Dear colleague,

You have one mandrel width error shared by every fin, and on top of it a local roughness that differs from site to site. When the edge margin must hold at all N sites, the roughness enters the budget as a fixed length b s, subtracted linearly from the margin. Here s is the standard deviation of the roughness and b is set by N alone. What remains of the margin has to absorb the shared error. Below I derive this rule together with a bound on its error.

1. Premises and conventions

The fins are copied from spacers on the two sidewalls of each mandrel. In the model the mandrel centre lines are fixed, the spacer thickness is fixed, and pattern transfer adds no bias. I count a fin edge displacement as positive when it points away from the centre line of its own mandrel. If all mandrels are too wide by w, each sidewall moves outward by w/2, and so does each fin edge. The shared displacement is therefore g = w/2.

Let w be Gaussian with mean zero and standard deviation s_w. Then g is Gaussian with mean zero and standard deviation s_g = s_w/2.

At site i the roughness adds a displacement x_i, for i = 1, ..., N. The x_i are Gaussian with mean zero and standard deviation s, independent of one another and of g. The pattern passes if g + x_i ≤ M at every site. This is a one-sided criterion: inward displacements are not limited.

I write φ(z) = exp(−z²/2)/√(2π) for the standard normal density, Φ(z) for its cumulative distribution, and Q(z) = 1 − Φ(z) for its upper tail. For N ≥ 3 define b by

N Q(b) = 1.

Since Q(b) = 1/N < 1/2, b is positive. At the level b s, the expected number of sites whose roughness exceeds that level is one.

2. Two forms of the yield

Hold g fixed. Each site then passes with probability 1 − Q((M − g)/s), and the sites are independent, so the probabilities multiply. Averaging over g gives the yield

Y(M) = ∫ φ(u) [1 − Q((M − s_g u)/s)]^N du, with u from −∞ to ∞.

The same yield can be averaged in the other order. Let m be the largest of the N values x_i/s. All sites pass if and only if g + s m ≤ M. Since m is independent of g, holding m fixed gives the probability Φ((M − s m)/s_g), and hence

Y(M) = E[Φ((M − s m)/s_g)],

where E is the average over m. If m stays close to b, this is close to Φ((M − b s)/s_g). The next step measures how close.

3. How far the local extreme strays from b

For a non-negative random variable X, E[X] = ∫ P(X > t) dt with t from 0 to ∞. I apply this to the excursions of m above and below b.

Above b. For t ≥ 0, shifting the integration variable gives

Q(b + t) = ∫ φ(z + t) dz = ∫ φ(z) exp(−z t − t²/2) dz, with z from b to ∞.

In this range z ≥ b, so Q(b + t) ≤ exp(−b t) Q(b). The probability that at least one of N events occurs is at most the sum of their probabilities, so

P(m > b + t) ≤ N Q(b + t) ≤ exp(−b t).

Integrating over t, the mean excursion above b is at most 1/b.

Below b. First, b Q(b) ≤ ∫ z φ(z) dz = φ(b), with z from b to ∞, because z ≥ b there. Next take 0 ≤ t ≤ 2b. Every z between b − t and b satisfies |z| ≤ b, so φ(z) ≥ φ(b), and

Q(b − t) ≥ Q(b) + t φ(b) ≥ Q(b)(1 + b t).

Multiplying by N gives N Q(b − t) ≥ 1 + b t. With 1 − q ≤ exp(−q),

P(m < b − t) = [1 − Q(b − t)]^N ≤ exp(−N Q(b − t)) ≤ exp(−1 − b t).

This range of t contributes at most 1/(e b) to the mean excursion below b.

For t > 2b put v = t − b, so that v > b and P(m < −v) = Q(v)^N. The contribution is

∫ Q(v)^N dv ≤ Q(b)^(N−1) ∫ Q(v) dv ≤ Q(b)^N / b = N^(−N)/b, with v from b to ∞.

The last inequality uses Q(v) ≤ Q(b) exp(−b(v − b)), which is the tail bound found above.

Adding the three pieces,

E|m − b| ≤ [1 + 1/e + N^(−N)]/b < 3/(2b).

The final step holds because N^(−N) ≤ 1/27 for N ≥ 3, and 1 + 1/e + 1/27 < 3/2.

4. The result

The slope of Φ is φ, whose largest value is 1/√(2π). Hence

|Φ((M − s m)/s_g) − Φ((M − b s)/s_g)| ≤ s |m − b| / (s_g √(2π)).

Averaging over m and inserting the bound on E|m − b| gives

|Y(M) − Φ((M − b s)/s_g)| ≤ δ, with δ = 3 s / (2 √(2π) b s_g).

This holds for every M and every N ≥ 3. When s_g ≫ s/b, δ is small and

Y(M) ≈ Φ((M − b s)/s_g).

As N grows, Q(b) = 1/N falls to zero, so b grows without limit. At a fixed ratio s/s_g, δ therefore tends to zero as N → ∞.

The reason for the linear subtraction is now visible. The local extreme s m has a location, b s, and a mean absolute deviation from it of less than 3s/(2b). The location shifts the margin; the deviation is what the condition s_g ≫ s/b makes small beside the shared error.

5. The margin for a chosen yield

Let y be the required yield, with 1/2 < y < 1, and let z_y be defined by Φ(z_y) = y. Setting Φ((M − b s)/s_g) equal to y gives the linear rule

M_lin = b s + z_y s_g = b s + z_y s_w/2.

The yield Y(M) rises continuously from 0 to 1 as M increases, so there is one margin M_y with Y(M_y) = y. By the bound of section 4, Φ((M_y − b s)/s_g) lies between y − δ and y + δ. If both of these numbers lie between 0 and 1, then

b s + s_g z_(y−δ) ≤ M_y ≤ b s + s_g z_(y+δ).

If y + δ ≥ 1, the bound supplies no upper limit on M_y. The allowed yield loss 1 − y must therefore exceed δ for this bracket to close.

Adding the two terms in quadrature would give M_quad = √[(b s)² + (z_y s_g)²]. Both terms are positive, so M_quad is smaller than M_lin.

6. Your fins in numbers

Take a model pattern with N = 1000000 independent edge sites and a required yield y = 0.9. The assumed standard deviation of the common mandrel width error is s_w = 2 nm, and the assumed standard deviation of the local fin edge roughness is s = 0.4 nm. The results belong to this model.

The shared edge displacement has s_g = s_w/2 = 1 nm. Solving N Q(b) = 1 gives b = 4.753, so the local extreme takes b s = 1.90 nm from the margin. The required yield gives z_y = 1.282, so the shared error needs z_y s_g = 1.28 nm. The linear rule asks for

M_lin = 3.18 nm.

The condition of section 4 compares s/b = 0.0841 nm with s_g and gives δ = 0.0504. The margin that meets the required yield is thereby confined to the range from 2.94 nm to 3.55 nm.

Numerical integration of the full yield at M_lin gives Y = 0.891, slightly below the required 0.9 and within δ of it. The quadrature sum would allot M_quad = 2.29 nm, and the full yield at that margin is 0.635.

The full yield Y(M) is compared with the approximation Φ((M − b s)/s_g) as the margin M varies, with N = 1000000, s = 0.4 nm and s_w = 2 nm held fixed. The two curves nearly coincide. At M_lin the full yield almost reaches the required value, whereas at M_quad it falls well short.

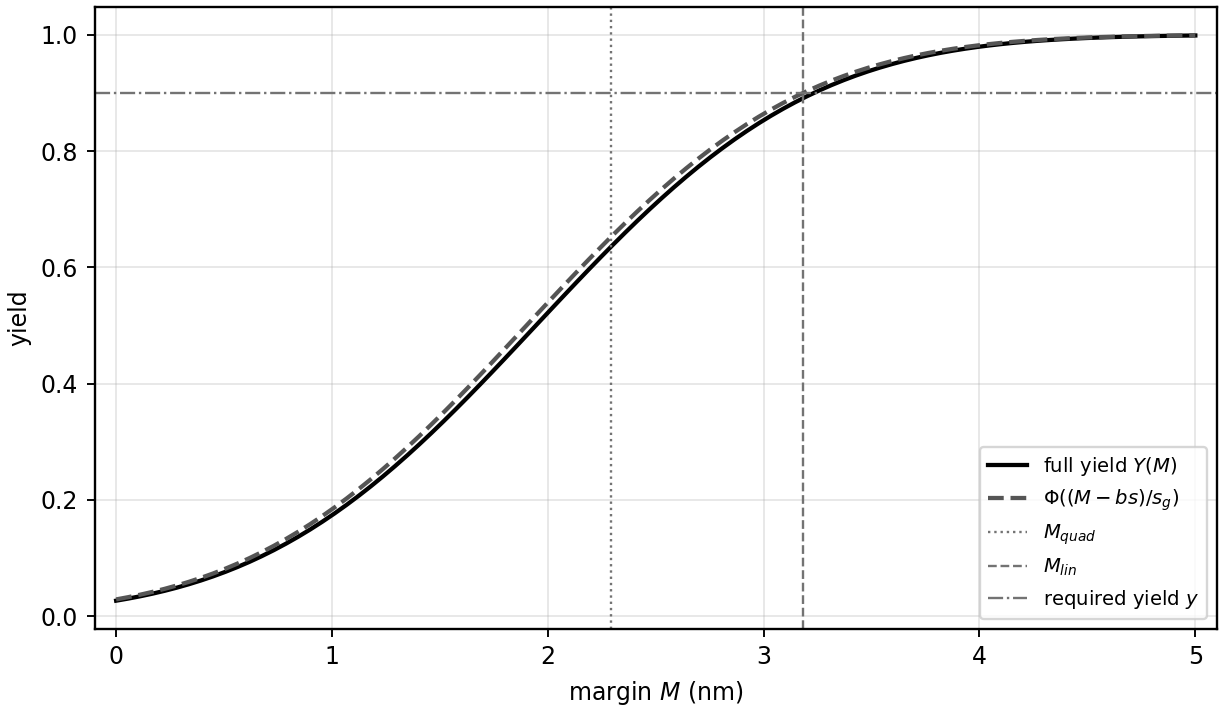

The linear rule also shows where an improvement pays. At fixed N and y, lowering s by a small amount releases b = 4.75 times that amount of margin, while lowering s_w releases z_y/2 = 0.641 times the amount. In this model, a nanometre-for-nanometre reduction of the local roughness therefore frees more margin than the same reduction of the common mandrel width error.